\paragraph{At the flux law: premises and signs.}
Fully ionized donors of charge $+q$ and concentration $C(x,t)$ move in one dimension at a uniform temperature $T$. They are dilute on the lattice, so the Einstein relation gives them the mobility $qD/k_BT$, where the field-free diffusivity $D$ may depend on the local Fermi level. Electrons and holes are in equilibrium with one flat Fermi level $E_F$. The bands are parabolic and rigid: the conduction edge follows the potential $\phi$ as $E_c=\mathrm{const}-q\phi$, and neither the masses $m_c,m_v$ nor the gap $E_g$ depend on doping. With $\eta=(E_F-E_c)/k_BT$ the field is $-(k_BT/q)\,\partial_x\eta$, and diffusion and drift add to
\begin{equation}
J=-D\left(\partial_xC+C\,\partial_x\eta\right).
\label{eq:flux}
\end{equation}
Where $\eta$ is a function of the local concentration, this defines the field enhancement factor $h$:
\begin{equation}
J=-hD\,\partial_xC,\qquad h=1+C\,\frac{d\eta}{dC}.
\label{eq:h}
\end{equation}

\paragraph{At the carrier densities: the normalization.}
The Fermi integrals are normalized as
\begin{equation}
F_j(\eta)=\frac{1}{\Gamma(j+1)}\int_0^\infty y^j f\,dy,\qquad f=\frac{1}{e^{y-\eta}+1},
\end{equation}
so that $dF_j/d\eta=F_{j-1}$; this rule also defines $F_{-3/2}$. Both carrier densities are taken to be local functions of $\eta$, and the holes to be nondegenerate:
\begin{equation}
n=N_cF_{1/2}(\eta),\qquad p=\frac{n_i^2}{N_c}\,e^{-\eta}.
\label{eq:np}
\end{equation}
Here $N_{c,v}=2(m_{c,v}k_BT/2\pi\hbar^2)^{3/2}$ and $n_i^2=N_cN_v\,e^{-E_g/k_BT}$. Unless a comment states otherwise, there are no acceptors and the layer is locally neutral, $C=n-p$.

\paragraph{At the list of variables: two groups fix $h$.}
Masses, gap and temperature enter the neutrality condition through the densities $N_c$ and $n_i$. Together with $C$ these form two independent ratios,
\begin{equation}
u=\frac{C}{N_c},\qquad \nu=\frac{n_i}{N_c}.
\end{equation}
The diffusivity sets the time scale and does not enter $h$. Neutrality and its derivative, inserted in \eqref{eq:h}, give
\begin{equation}
u=F_{1/2}-\nu^2e^{-\eta},\qquad h=1+\frac{u}{F_{-1/2}+\nu^2e^{-\eta}}.
\label{eq:full}
\end{equation}
For $\nu\to0$ at fixed $u$ the holes drop out, and $h$ becomes
\begin{equation}
h_0=1+g,\qquad g=\frac{F_{1/2}(\eta)}{F_{-1/2}(\eta)},\qquad u=F_{1/2}(\eta).
\label{eq:main}
\end{equation}
In this limit all concentrations, masses and temperatures fall on one curve in the variable $C/(m_cT)^{3/2}$.

\paragraph{At the numbers: a model layer.}
Silicon donors in gallium arsenide at $850\,^{\circ}$C and $C=5 \times 10^{18}$ cm$^{-3}$ are represented by a model with assumed round parameters: $m_c=0.07\,m_e$ and $m_v=0.5\,m_e$, with $m_e$ the free electron mass, a gap of $1.0$ eV at this temperature, and a permittivity $\varepsilon=13\,\varepsilon_0$. All values for this layer belong to the model, not to the material. With $k_BT=96.8$ meV one finds $N_c=3.37 \times 10^{18}$ cm$^{-3}$ and $n_i=8.39 \times 10^{16}$ cm$^{-3}$, hence $u=1.49$ and $\nu=0.0249$. Equation \eqref{eq:main} gives $\eta=0.910$ and $h_0=2.505$.

\paragraph{At the value two: why it is exceeded.}
Since $\partial f/\partial\eta=f(1-f)$, differentiating $F_{1/2}$ under the integral sign yields
\begin{equation}
F_{1/2}-F_{-1/2}=\frac{2}{\sqrt\pi}\int_0^\infty y^{1/2}f^2\,dy>0.
\label{eq:diff}
\end{equation}
Division by $F_{1/2}$ turns the right side into $\bar f$, the occupancy $f$ averaged over the electrons. Therefore
\begin{equation}
h_0=1+\frac{1}{1-\bar f}>2
\end{equation}
at every finite $\eta$. The excess over two is due to the exclusion principle: with states partly filled, a given relative rise of $n$ takes a larger rise of $\eta$, and so a given donor gradient sets up a larger field. In the model layer $\bar f=0.335$.

\paragraph{At small $u$: the excess starts linearly.}
For $z=e^\eta<1$, expanding $f$ in powers of $z$ and integrating term by term gives
\begin{equation}
F_j=z-\frac{z^2}{2^{j+1}}+\frac{z^3}{3^{j+1}}-\dots
\label{eq:z}
\end{equation}
With $a=2^{-3/2}$ and $b=3^{-3/2}$ the quotient is $g=1+az+2(a^2-b)z^2+O(z^3)$. Inverting $u=z-az^2+\dots$ gives $z=u+au^2+\dots$, and so
\begin{equation}
h_0=2+\frac{u}{2\sqrt2}+\left(\frac38-\frac{2\sqrt3}{9}\right)u^2+O(u^3).
\label{eq:small}
\end{equation}
The two parts of the quadratic coefficient nearly cancel, leaving $-0.00990$. The linear term is present while the Fermi level still lies below the band edge.

\paragraph{At large $u$: two forms of the asymptote.}
For $\eta\gg1$ the Sommerfeld expansion and its derivative read
\begin{equation}
F_{1/2}\simeq\frac{4\eta^{3/2}}{3\sqrt\pi}\left(1+\frac{\pi^2}{8\eta^2}\right),\qquad
F_{-1/2}\simeq\frac{2\eta^{1/2}}{\sqrt\pi}\left(1-\frac{\pi^2}{24\eta^2}\right),
\end{equation}
and their quotient gives
\begin{equation}
h_0=1+\frac{2\eta}{3}+\frac{\pi^2}{9\eta}+O(\eta^{-3}).
\label{eq:largeeta}
\end{equation}
To express this through the concentration, introduce the zero-temperature Fermi energy $E_0$ and its reduced value $\theta$:
\begin{equation}
E_0=\frac{\hbar^2(3\pi^2C)^{2/3}}{2m_c},\qquad
\theta=\frac{E_0}{k_BT}=\left(\frac{3\sqrt\pi\,u}{4}\right)^{2/3}.
\end{equation}
The condition $u=F_{1/2}$ becomes $\eta=\theta-\pi^2/(12\theta)+O(\theta^{-3})$. This shift removes half of the correction in \eqref{eq:largeeta}:
\begin{equation}
h_0=1+\frac{2\theta}{3}+\frac{\pi^2}{18\theta}+O(\theta^{-3}).
\label{eq:large}
\end{equation}
Within the premises $h_0$ has no upper bound and grows as $C^{2/3}$.

\paragraph{Between the two series: the crossover.}
The leading forms $2$ and $1+2\theta/3$ meet at $\theta=3/2$, that is at
\begin{equation}
C_\times=\sqrt{6/\pi}\;N_c,
\end{equation}
where \eqref{eq:main} gives $h_0=2.47$. In the model $C_\times=4.65 \times 10^{18}$ cm$^{-3}$. The three-term forms \eqref{eq:small} and \eqref{eq:large} intersect above this point, at $u=5.21$, or $C_m=1.75 \times 10^{19}$ cm$^{-3}$. Both fall short of $h_0=3.63$ there by $1.4$ percent. The model layer, with $\theta=1.57$, lies between $C_\times$ and $C_m$, and the truncations give the following values.
\begin{center}
\begin{tabular}{lc}
Expression & Value \\ \hline
Fermi integrals, \eqref{eq:main} & $2.505$ \\
$2+u/(2\sqrt2)$ & $2.525$ \\
three terms of \eqref{eq:small} & $2.503$ \\
$1+2\eta/3$ & $1.607$ \\
three terms of \eqref{eq:largeeta} & $2.812$ \\
$1+2\theta/3$ & $2.049$ \\
three terms of \eqref{eq:large} & $2.398$
\end{tabular}
\end{center}
Although the Fermi level is inside the band, the three-term series for small $u$ comes closest. The asymptote $1+2\eta/3$ falls below two at this $\eta$, in conflict with \eqref{eq:diff}, so $\eta>0$ is not sufficient for its use.

\paragraph{At temperature and mass: one exponent serves both.}
Let $r=F_{-3/2}/F_{-1/2}$. Then $dg/d\eta=1-gr$, while $d\eta/d\ln u=g$. Because $u\propto C(m_cT)^{-3/2}$,
\begin{equation}
\frac{\partial h_0}{\partial\ln C}=g(1-gr),\qquad
\frac{\partial h_0}{\partial\ln T}=\frac{\partial h_0}{\partial\ln m_c}=-\frac32\,g(1-gr).
\end{equation}
The model has $r=0.450$, and the two slopes are $0.485$ and $-0.728$. At fixed $C$, a hot layer or a heavy band has $h_0-2\propto(m_cT)^{-3/2}$ by \eqref{eq:small}; a cold layer or a light band has $h_0-1\propto(m_cT)^{-1}$ by \eqref{eq:large}. The crossover $\theta=3/2$ lies at $T_\times=2E_0/3k_B$, which is $1180$ K for the model's concentration and mass.

\paragraph{At the condition $C\gg n_i$: what holes subtract.}
For $u\ll1$ and $\nu\ll1$ each $F_j$ reduces to $e^\eta$, neutrality becomes $C=2n_i\sinh(\eta-\ln\nu)$, and
\begin{equation}
h=1+\frac{C}{\sqrt{C^2+4n_i^2}}\simeq
\begin{cases}
1+\dfrac{C}{2n_i}-\dfrac{C^3}{16n_i^3}, & C\ll n_i,\\[2ex]
2-\dfrac{2n_i^2}{C^2}, & C\gg n_i.
\end{cases}
\label{eq:boltz}
\end{equation}
The bound $h<2$ thus holds for Boltzmann statistics. The leading forms $1+C/2n_i$ and $2$ meet at $C=2n_i$, in the model $1.68 \times 10^{17}$ cm$^{-3}$.

At arbitrary degeneracy and to first order in $\nu^2$, the holes shift $\eta$ at fixed $u$ by $\delta\eta=\nu^2e^{-\eta}/F_{-1/2}$. By \eqref{eq:h} the factor changes by $g\,d(\delta\eta)/d\eta$, which is
\begin{equation}
h-h_0\simeq-g^2(1+r)\,\frac pC.
\end{equation}
For $g,r\to1$ and $p=n_i^2/C$ this reproduces the second line of \eqref{eq:boltz}. The model layer has $p/C=1.68 \times 10^{-4}$ and a change of $-5.53 \times 10^{-4}$, less than a hundredth of the excess $h_0-2$.

\paragraph{At the threshold $h=2$: a third density scale.}
Degeneracy raises $h$ and holes lower it. By \eqref{eq:full}, $h>2$ is equivalent to
\begin{equation}
F_{1/2}-F_{-1/2}>2\nu^2e^{-\eta}.
\end{equation}
The left side rises from zero with $\eta$, by \eqref{eq:diff}, and the right side falls to zero, so there is one threshold concentration $C_2$. For $\nu\ll1$, the series \eqref{eq:z} turns the threshold condition into $az^3-2bz^4+\dots=2\nu^2$. Its root is $z=z_0+(2/3)^{5/2}z_0^2+\dots$ with $z_0=(4\sqrt2\,\nu^2)^{1/3}$. Inserting this in $u=z-az^2-\nu^2/z+\dots$ gives
\begin{equation}
C_2=\left(4\sqrt2\,n_i^2N_c\right)^{1/3}
\left[1+\left(\left(\tfrac23\right)^{5/2}-\frac{3}{4\sqrt2}\right)z_0+O(z_0^2)\right].
\end{equation}
For the model the leading factor is $5.12 \times 10^{17}$ cm$^{-3}$, the corrected value is $4.99 \times 10^{17}$ cm$^{-3}$, and the numerical root is $4.99 \times 10^{17}$ cm$^{-3}$, or $5.95\,n_i$. Since $C_2/n_i$ grows as $\nu^{-1/3}$ for small $\nu$, no fixed multiple of $n_i$ guarantees $h>2$. The plateau $h\simeq2$ occupies the window $n_i\ll C\ll N_c$, and $h$ passes through two inside it.

The reduced Fermi level $\eta$, which rises with $C$, is varied in the figure at the model's fixed $\nu=0.0249$ to compare the full factor \eqref{eq:full} with its hole-free limit $h_0$ and with the Boltzmann result \eqref{eq:boltz}, written as $1+\tanh(\eta-\ln\nu)$. The Boltzmann curve stays below two and $h_0$ stays above it. The full factor follows the former at low $\eta$, crosses two at $\eta=-1.83$, where $C=C_2$, and has joined $h_0$ before the crossover $C_\times$ at $\eta=0.80$.

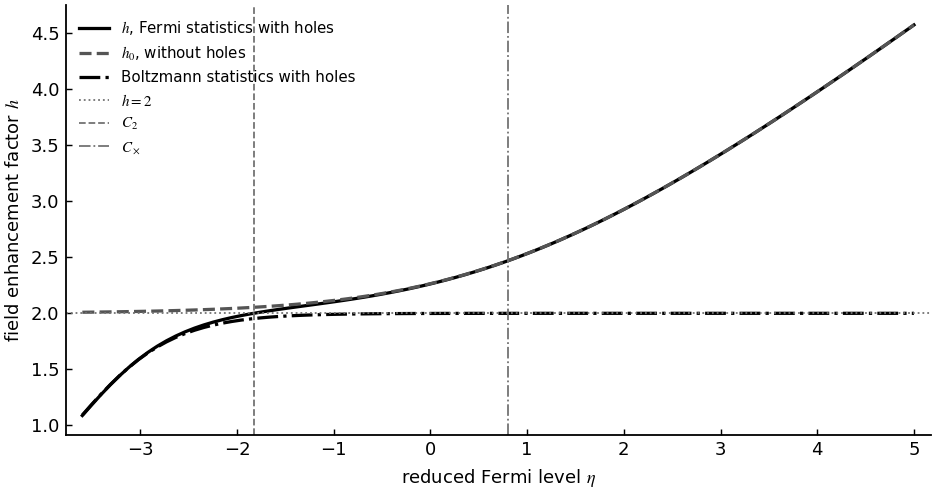

\paragraph{At local neutrality: the length that was dropped.}
Keep the local relation \eqref{eq:np}, let $\nu\to0$, and replace neutrality by Poisson's equation,
\begin{equation}
\frac{\varepsilon k_BT}{q^2}\,\partial_x^2\eta=n-C.
\end{equation}
Put a small ripple $\delta C\propto\cos Qx$ on a uniform layer. With $\delta n=(C/g)\,\delta\eta$, the linearized equation gives $C\,\delta\eta=g\,\delta C/(1+Q^2\lambda^2)$. By \eqref{eq:flux} the ripple decays at the rate $h_QDQ^2$, where
\begin{equation}
h_Q=1+\frac{g}{1+Q^2\lambda^2},\qquad \lambda^2=\frac{\varepsilon k_BT\,g}{q^2C}.
\end{equation}
The permittivity thus brings in a further group, $Q\lambda$. For $Q\lambda\ll1$, $h_Q\simeq h_0-gQ^2\lambda^2$. For $Q\lambda\gg1$, $h_Q\simeq1+q^2C/(\varepsilon k_BTQ^2)$, from which the electron statistics have cancelled. The screening length $\lambda$ scales as $C^{-1/2}$ at small $u$ and as $C^{-1/6}$ at large $u$; in the model it is $4.57$ nm. The drift term is halved at $Q\lambda=1$, a wavelength of $28.7$ nm. The factor exceeds two for $Q^2\lambda^2<g-1$, that is for wavelengths above $40.5$ nm.

\paragraph{At the absence of acceptors: a second route past two.}
Restore neutrality, keep $\nu\to0$, and add a uniform, immobile density $A<C$ of ionized acceptors. Then $n=C-A$, and \eqref{eq:h} gives
\begin{equation}
h=1+\frac{C}{C-A}\,g,
\end{equation}
with $g$ taken at $F_{1/2}=(C-A)/N_c$. For $A\ll C$ the prefactor adds $gA/C$ and the reduced degeneracy subtracts $g(1-gr)A/C$. Hence $h\simeq h_0+g^2rA/C$, with $g^2r=1.02$ in the model. When $C-A\ll N_c$, the series \eqref{eq:small} gives instead
\begin{equation}
h\simeq2+\frac{A}{C-A}+\frac{u}{2\sqrt2}.
\end{equation}
In this regime compensation contributes more to the excess than degeneracy once $A/(C-A)>u/(2\sqrt2)$. A value $h>2$ therefore does not by itself imply degeneracy.

\paragraph{At the profile: what a whole layer feels.}
Take $A=0$, $\nu\to0$, local neutrality and a constant $D$. Hold one face of a layer of thickness $L$ at $C$ and the other at zero. Integrating \eqref{eq:h} across it gives the steady flux $J=\bar hDC/L$, where $\bar h$ is the mean of $h_0$ over concentration. Since $g\,dC=N_cF_{1/2}\,d\eta$,
\begin{equation}
\bar h=1+\frac{F_{3/2}(\eta)}{F_{1/2}(\eta)}\simeq
\begin{cases}
2+u/(4\sqrt2), & u\ll1,\\
1+2\theta/5, & u\gg1,
\end{cases}
\end{equation}
with $\eta$, $u$ and $\theta$ taken at the doped face. The model gives $\bar h=2.26$, against the local value $2.50$ at that face.

For a drive-in at fixed dose in the limit $\theta\gg1$, the continuity equation takes the form $\partial_tC\propto\partial_x(C^{2/3}\partial_xC)$. This equation and the dose are unchanged by the scaling $x\to sx$, $C\to C/s$, $t\to s^{8/3}t$. A self-similar profile therefore widens as $t^{3/8}$ while its peak falls as $t^{-3/8}$. On the plateau $h\simeq2$ the equation is linear, and the corresponding powers are $t^{1/2}$ and $t^{-1/2}$.